# Urbach steepness and the gap–tail correlation

## Conventions and result

- $E$ is the photon energy, $\alpha$ the absorption coefficient, $T$ the absolute temperature, $\omega$ an angular frequency. Logarithms are natural.
- The tail width $E_U$ is defined by $1/E_U = d\ln\alpha/dE$ in the exponential part of the edge.
- The gap $E_g$ is the energy at which the absorption reaches a fixed level: $\alpha(E_g)=\alpha_g$.
- Disorder has a thermal part (vibration, zero-point motion included) and a static part (frozen offsets of the atoms).

To be derived:

$$\alpha(E)=\alpha_0\exp\frac{E-E_0}{E_U},\qquad E_U(T)=\frac{k_BT}{\sigma(T)}+E_X,$$

$$\sigma(T)=\sigma_0\,\frac{2k_BT}{\hbar\omega}\tanh\frac{\hbar\omega}{2k_BT},\qquad E_g=E_0-G\,E_U,\quad G=\ln\frac{\alpha_0}{\alpha_g}.$$

Here $E_X$ is the static width and $\sigma_0$ a dimensionless constant. The point $(E_0,\alpha_0)$ is the focus, common to all temperatures and all degrees of static disorder.

## Route A: free energy and linear couplings

**Premises.** One component $u$ of the local displacement is a harmonic oscillator of mass $M$ and spring constant $\kappa=M\omega^2$. It vibrates about a frozen offset $r$ of zero mean, independent of $u$. Width and gap are both linear in the total mean-square displacement:

$$E_U=C\,\langle(u+r)^2\rangle,\qquad E_g=E_0-D\,\langle(u+r)^2\rangle,\qquad C,D>0.$$

The tail is exponential and joins the band absorption at $E_g$, at a level $\alpha_g$ that does not depend on disorder.

**A1. Thermal displacement.** The levels $(n+\tfrac12)\hbar\omega$ give

$$Z=\frac{1}{2\sinh(\hbar\omega/2k_BT)},\qquad F=k_BT\ln\!\left[2\sinh\frac{\hbar\omega}{2k_BT}\right].$$

The spring constant enters the Hamiltonian as $\tfrac12\kappa u^2$, so $\partial F/\partial\kappa=\tfrac12\langle u^2\rangle$. With $d\omega/d\kappa=1/(2M\omega)$,

$$\langle u^2\rangle=2\cdot\frac{\hbar}{2}\coth\frac{\hbar\omega}{2k_BT}\cdot\frac{1}{2M\omega}=\frac{\hbar}{2M\omega}\coth\frac{\hbar\omega}{2k_BT}.$$

**A2. Width.** The cross term $2\langle ur\rangle$ vanishes by independence and zero mean. Hence

$$E_U=\frac{C\hbar}{2M\omega}\coth\frac{\hbar\omega}{2k_BT}+C\langle r^2\rangle.$$

Set $\sigma_0=M\omega^2/C$ and $E_X=C\langle r^2\rangle$:

$$E_U=\frac{\hbar\omega}{2\sigma_0}\coth\frac{\hbar\omega}{2k_BT}+E_X=\frac{k_BT}{\sigma(T)}+E_X,$$

with $\sigma(T)$ as stated above.

Limits:

- $k_BT/\hbar\omega\to\infty$: $\sigma\to\sigma_0$.
- $T\to0$: $\sigma\to0$ in proportion to $T$, and $E_U\to\hbar\omega/(2\sigma_0)+E_X$. The zero-point part of the width remains.

**A3. Gap.** Eliminate the mean-square displacement between the two linear laws:

$$E_g=E_0-\frac{D}{C}\,E_U .$$

$E_0$ is the gap extrapolated to zero total displacement. It lies above the gap at $T=0$, because zero-point motion keeps $E_U$ finite there.

**A4. Focus.** The tail pinned at $(E_g,\alpha_g)$ is

$$\alpha=\alpha_g\exp\frac{E-E_g}{E_U}=\alpha_g\,e^{D/C}\exp\frac{E-E_0}{E_U}.$$

The prefactor $\alpha_0=\alpha_g e^{D/C}$ contains neither $T$ nor $E_X$. The straight lines of $\ln\alpha$ against $E$, extended above $E_g$, therefore meet at $(E_0,\ln\alpha_0)$. Comparison with the stated result gives $G=D/C=\ln(\alpha_0/\alpha_g)$.

## Route B: statistics of local edges

**Premises.** The solid is a collection of regions. Each has a coordinate with two components, $\mathbf q=(q_1,q_2)$, and a local edge

$$E_{\rm loc}=E_0-a\,q^2,\qquad a>0,\quad q^2=q_1^2+q_2^2 .$$

A region absorbs with constant strength $\alpha_0$ above its local edge and not at all below it. The coordinate stands still during the transition, and the measured $\alpha$ is the average over regions. Both components are independent oscillators of mass $M$ and frequency $\omega$. Their frozen offsets are independent Gaussians of zero mean and variance $s_X^2$ per component.

**B1. Thermal distribution.** Let $x=u\sqrt{M\omega/\hbar}$ for one component measured from its offset, and $z=e^{-\hbar\omega/k_BT}$. Weighting the oscillator states with $(1-z)z^n$ gives

$$P(x)=\frac{(1-z)e^{-x^2}}{\sqrt\pi}\sum_{n=0}^{\infty}\frac{z^n}{2^n n!}H_n(x)^2 .$$

Mehler's formula for equal arguments, with $0<z<1$, is

$$\sum_{n=0}^{\infty}\frac{z^n}{2^n n!}H_n(x)^2=\frac{1}{\sqrt{1-z^2}}\exp\frac{2zx^2}{1+z}.$$

The exponents combine to $-x^2(1-z)/(1+z)$, and $(1-z)/(1+z)=\tanh(\hbar\omega/2k_BT)\equiv t$. Hence

$$P(x)=\sqrt{\frac{t}{\pi}}\;e^{-t x^2}.$$

This is a Gaussian with variance $1/(2t)$ in $x$, so the thermal variance of $u$ is

$$s_T^2=\frac{\hbar}{2M\omega}\coth\frac{\hbar\omega}{2k_BT}.$$

**B2. Adding frozen offsets.** The sum of two independent Gaussian variables is Gaussian, with added variances. Each component of $\mathbf q$ has variance $s^2=s_T^2+s_X^2$. In polar form the density of $q$ is $(q/s^2)\,e^{-q^2/2s^2}$.

**B3. Absorption.** For $E\le E_0$ a region absorbs if $E_{\rm loc}<E$, that is, if $q^2>(E_0-E)/a$. The average is

$$\alpha(E)=\alpha_0\int_{\sqrt{(E_0-E)/a}}^{\infty}\frac{q}{s^2}\,e^{-q^2/2s^2}\,dq=\alpha_0\exp\!\left[-\frac{E_0-E}{2as^2}\right].$$

The exponential edge, its focus and its width follow together:

$$E_U=2as^2=2as_T^2+2as_X^2 .$$

**B4. Steepness.** Set $\sigma_0=M\omega^2/(2a)$ and $E_X=2as_X^2$. The thermal term becomes

$$2as_T^2=\frac{a\hbar}{M\omega}\coth\frac{\hbar\omega}{2k_BT}=\frac{\hbar\omega}{2\sigma_0}\coth\frac{\hbar\omega}{2k_BT}=\frac{k_BT}{\sigma(T)} .$$

The constant $\sigma_0$ has a mechanical meaning. In a region without frozen offset, pulling the local edge down from $E_0$ to $E$ costs the elastic energy $\tfrac12M\omega^2q^2=\sigma_0(E_0-E)$. Without static disorder and in the limit $k_BT/\hbar\omega\to\infty$, the edge is the Boltzmann factor of that energy.

**B5. Gap.** Solving $\alpha(E_g)=\alpha_g$ with $\alpha_g<\alpha_0$ gives

$$E_g=E_0-E_U\ln\frac{\alpha_0}{\alpha_g}.$$

The mean local edge obeys a line of the same kind. Since $\langle q^2\rangle=2s^2$,

$$\langle E_{\rm loc}\rangle=E_0-2as^2=E_0-E_U .$$

It is the gap read at the level $\alpha_0/e$. Different levels change the slope of $E_g$ against $E_U$ but not its intercept $E_0$.

## What each route assumes

| Item | Route A | Route B |
|---|---|---|
| Exponential shape | premise | derived |
| Width linear in mean-square displacement | premise | derived from $E_{\rm loc}=E_0-aq^2$ |
| Gap linear in mean-square displacement | premise, own constant $D$ | derived, no further constant |
| Fixed level | $\alpha_g$ at the junction | $\alpha_0$ of every region |
| Static offsets | zero mean, independent of vibration | also Gaussian, independent, with equal variance in both components |
| Number of components | not specified | two |

Shared premises: harmonic vibration at one frequency that does not change with $T$, and static disorder that does not change with $T$ when temperatures are compared.

The focus in route A depends on the junction level, and the exponential shape in route B depends on the number of components.

- In route A the junction level must be constant. The extended line has the value $\alpha_g e^{D/C}$ at $E_0$, so a level that varied with disorder would move the crossing.
- In route B the number of components matters. With four components and $y=(E_0-E)/(2as^2)$, the same average gives $\alpha=\alpha_0(1+y)e^{-y}$. Its logarithm is not linear in $E$.

The routes agree under the translation $C=2a$, $D=2aG$.

## Numbers for a model film

Take a model film of the hydrogenated amorphous silicon kind, with the tail width set to 50 meV at 300 K. Assumed parameters are $\hbar\omega=$ 35 meV, $\sigma_0=$ 1.5, $E_0=$ 2.0 eV and $\alpha_0=$ 10⁶ cm$^{-1}$. The gap is read at $\alpha_g=$ 10⁴ cm$^{-1}$, so $G=$ 4.61.

At 300 K the steepness parameter is $\sigma=$ 1.31. The thermal width is $k_BT/\sigma=$ 19.8 meV, which leaves $E_X=$ 30.2 meV. The ratio $k_BT/E_U=$ 0.517 is smaller than $\sigma$, because it counts the static width as thermal.

A second model film has its static width raised by an assumed 10 meV.

| Film | $T$ (K) | $E_U$ (meV) | $E_g$ (eV) |
|---|---|---|---|
| first | 100 | 42.3 | 1.805 |
| first | 300 | 50 | 1.770 |
| first | 500 | 60.5 | 1.721 |
| second | 300 | 60.0 | 1.724 |

All four rows lie on one line $E_g=E_0-GE_U$. Heating and static disorder are interchangeable here: the first film reaches the width and gap of the second film's row at

$$T=\frac{\hbar\omega}{2k_B\,\mathrm{artanh}\!\left[\hbar\omega/(2\sigma_0E_T)\right]},$$

where $E_T$ is the thermal width required, here the value at 300 K plus 10 meV. This gives 491 K.

The exponential edge of the first film is steeper at 100 K than at 300 K, and steeper there than at 500 K, yet all three lines meet at the focus $(E_0,\alpha_0)$. The plot shows $\alpha(E)$ on a logarithmic scale, extended up to $E_0=$ 2.0 eV, with $E_X=$ 30.2 meV and $\alpha_0=$ 10⁶ cm$^{-1}$ held fixed. The crossings with the level $\alpha_g$ mark the gaps, which move to lower energy as the film is heated.

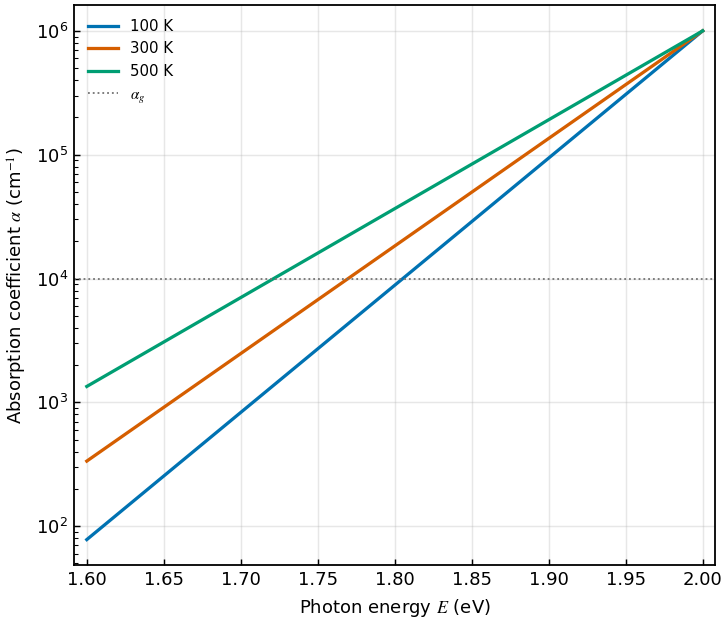

The temperature slope of the gap follows by differentiating the thermal width. With $\xi=\hbar\omega/2k_BT$,

$$\frac{dE_g}{dT}=-G\,\frac{k_B}{\sigma_0}\,\frac{\xi^2}{\sinh^2\xi}.$$

For the first film at 300 K it is −0.228 meV/K. Static disorder drops out of this slope, so in the model both films have the same value at the same temperature.